\section{Contact area of a via that overhangs both edges of a line}

A circular via of radius $r$ lands on the flat top of a copper line of width $w<2r$. The line edges are straight and parallel, the line ends lie outside the via, and contact is counted on the top face alone. Let $x$ run across the line, with the edges at $x=\pm w/2$ and the via centre at $x=s\ge 0$. The centre then lies inside the two edges by
\begin{equation}
h_R=\frac{w}{2}-s,\qquad h_L=\frac{w}{2}+s .
\label{eq:depths}
\end{equation}
The centre is on the line and the via overhangs both edges when $0\le h_R\le h_L<r$.

The example has a via diameter of 20 nm, a line width of 14 nm and an offset of 1 nm. Hence $r=10$ nm, $h_R=6$ nm and $h_L=8$ nm.

\subsection*{The area beyond one edge}

At distance $u$ from the centre, the chord parallel to the edge has length $2\sqrt{r^2-u^2}$. An edge at distance $h$, with $0\le h\le r$, therefore cuts off the area
\begin{align}
S(h)&=\int_h^r 2\sqrt{r^2-u^2}\,du
=\Bigl[u\sqrt{r^2-u^2}+r^2\arcsin\frac{u}{r}\Bigr]_h^r \nonumber\\
&=r^2\arccos\frac{h}{r}-h\sqrt{r^2-h^2}.
\label{eq:segment}
\end{align}

For the overhang $d=r-h$, put $u=r-t$. Then
\begin{equation}
S=\int_0^d 2\sqrt{2rt-t^2}\,dt\;\simeq\;\int_0^d 2\sqrt{2rt}\,dt
=\frac{4}{3}\sqrt{2r}\,d^{3/2}\qquad (d\to 0).
\label{eq:small}
\end{equation}
Since $2rt-t^2<2rt$ for $t>0$, this leading term lies above $S$ for every $0<d\le r$.

\subsection*{Wrong attempt: one edge counted}

\textbf{This attempt is wrong.} The via is displaced towards the right edge, so the loss is taken to be the segment beyond that edge:
\begin{equation}
A_{\text{wrong}}=\pi r^2-S(h_R).
\label{eq:wrong}
\end{equation}
In the example this gives a loss of 44.73 nm$^2$ and a contact area of 269.4 nm$^2$.

\subsection*{The symptom}

Centre the via, $s=0$, and let the line become narrower. Equation~\eqref{eq:wrong} then tends to
\begin{equation}
\lim_{w\to 0}A_{\text{wrong}}=\pi r^2-S(0)=\frac{\pi r^2}{2}.
\end{equation}
But the part of the line under the via fits into a rectangle of sides $w$ and $2r$, so the contact area is at most $2rw$ and must tend to zero. The attempt leaves half a via in contact with a line of vanishing width.

\subsection*{The faulty line}

The fault is in Eq.~\eqref{eq:wrong}. Subtracting $S(h_R)$ removes the points with $x>w/2$, but keeps the points of the via with $x<-w/2$. These also lie off the line. They form a segment of non-zero area whenever $h_L<r$. The segment formula~\eqref{eq:segment} itself is sound.

\subsection*{The mended derivation}

Integrate the chord over the width of the line and substitute $u=x-s$:
\begin{equation}
A=\int_{-w/2}^{w/2}2\sqrt{r^2-(x-s)^2}\,dx
=\int_{-h_L}^{h_R}2\sqrt{r^2-u^2}\,du .
\end{equation}
The same integral from $-r$ to $r$ is $\pi r^2$. The missing pieces are the intervals $h_R<u<r$ and $-r<u<-h_L$. The integrand is even, so they contribute $S(h_R)$ and $S(h_L)$:
\begin{equation}
A=\pi r^2-S(h_R)-S(h_L).
\label{eq:right}
\end{equation}
For $s=0$ and $w\to0$ this tends to $\pi r^2-2S(0)=0$, as required.

This limit $w\to0$ is the left end of the plot, which shows the contact area against the line width for a centred via, $s=0$, with a diameter of 20 nm. The area from Eq.~\eqref{eq:right} falls to zero and stays below the bound $2rw$, while that from Eq.~\eqref{eq:wrong} breaks the bound on narrow lines and ends at half the via area. The two areas approach each other as the line becomes nearly as wide as the via.

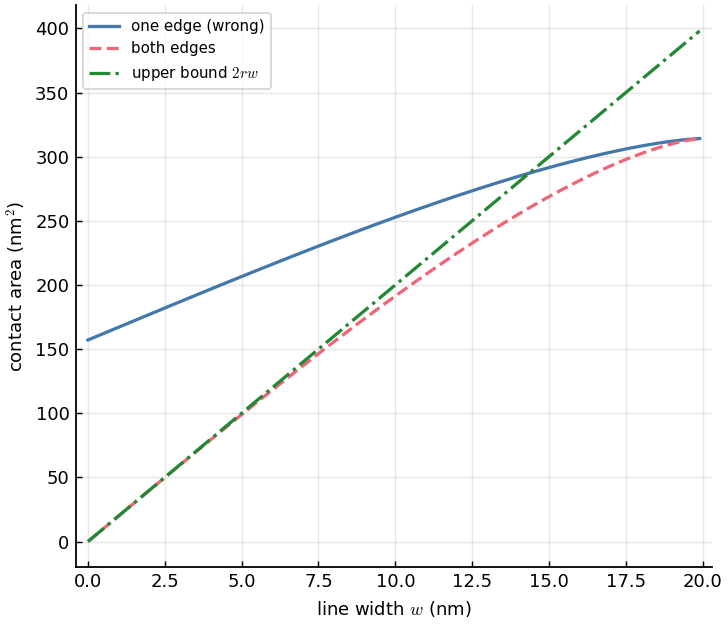

The response to a sideways shift changes as well. From $S'(h)=-2\sqrt{r^2-h^2}$ and Eq.~\eqref{eq:depths},
\begin{equation}
\frac{dA}{ds}=2\sqrt{r^2-h_L^2}-2\sqrt{r^2-h_R^2}.
\label{eq:slope}
\end{equation}
This vanishes at $s=0$: a small shift of a centred via exchanges area between the two overhangs, with no first-order change in their sum. Equation~\eqref{eq:wrong} lacks the first term. For the example line it predicts that a centred via loses 14.3 nm$^2$ of contact per nanometre of shift.

\subsection*{The size of the error}

For the example the areas are as follows.

\begin{center}
\begin{tabular}{lcc}
 & One edge (wrong) & Both edges \\
\hline
Lost area (nm$^2$) & 44.73 & 61.08 \\
Contact area (nm$^2$) & 269.4 & 253.1
\end{tabular}
\end{center}

The error is the omitted segment, $S(h_L)=16.35$ nm$^2$. It amounts to 26.8\% of the true loss, and the contact area is overstated by 6.46\%. Applied to both overhangs, the leading term of Eq.~\eqref{eq:small} gives a loss of 64.57 nm$^2$, above the true loss as the inequality demands.

A minimum contact area set between the two values in the last row of the table would be met according to Eq.~\eqref{eq:wrong} and missed according to Eq.~\eqref{eq:right}.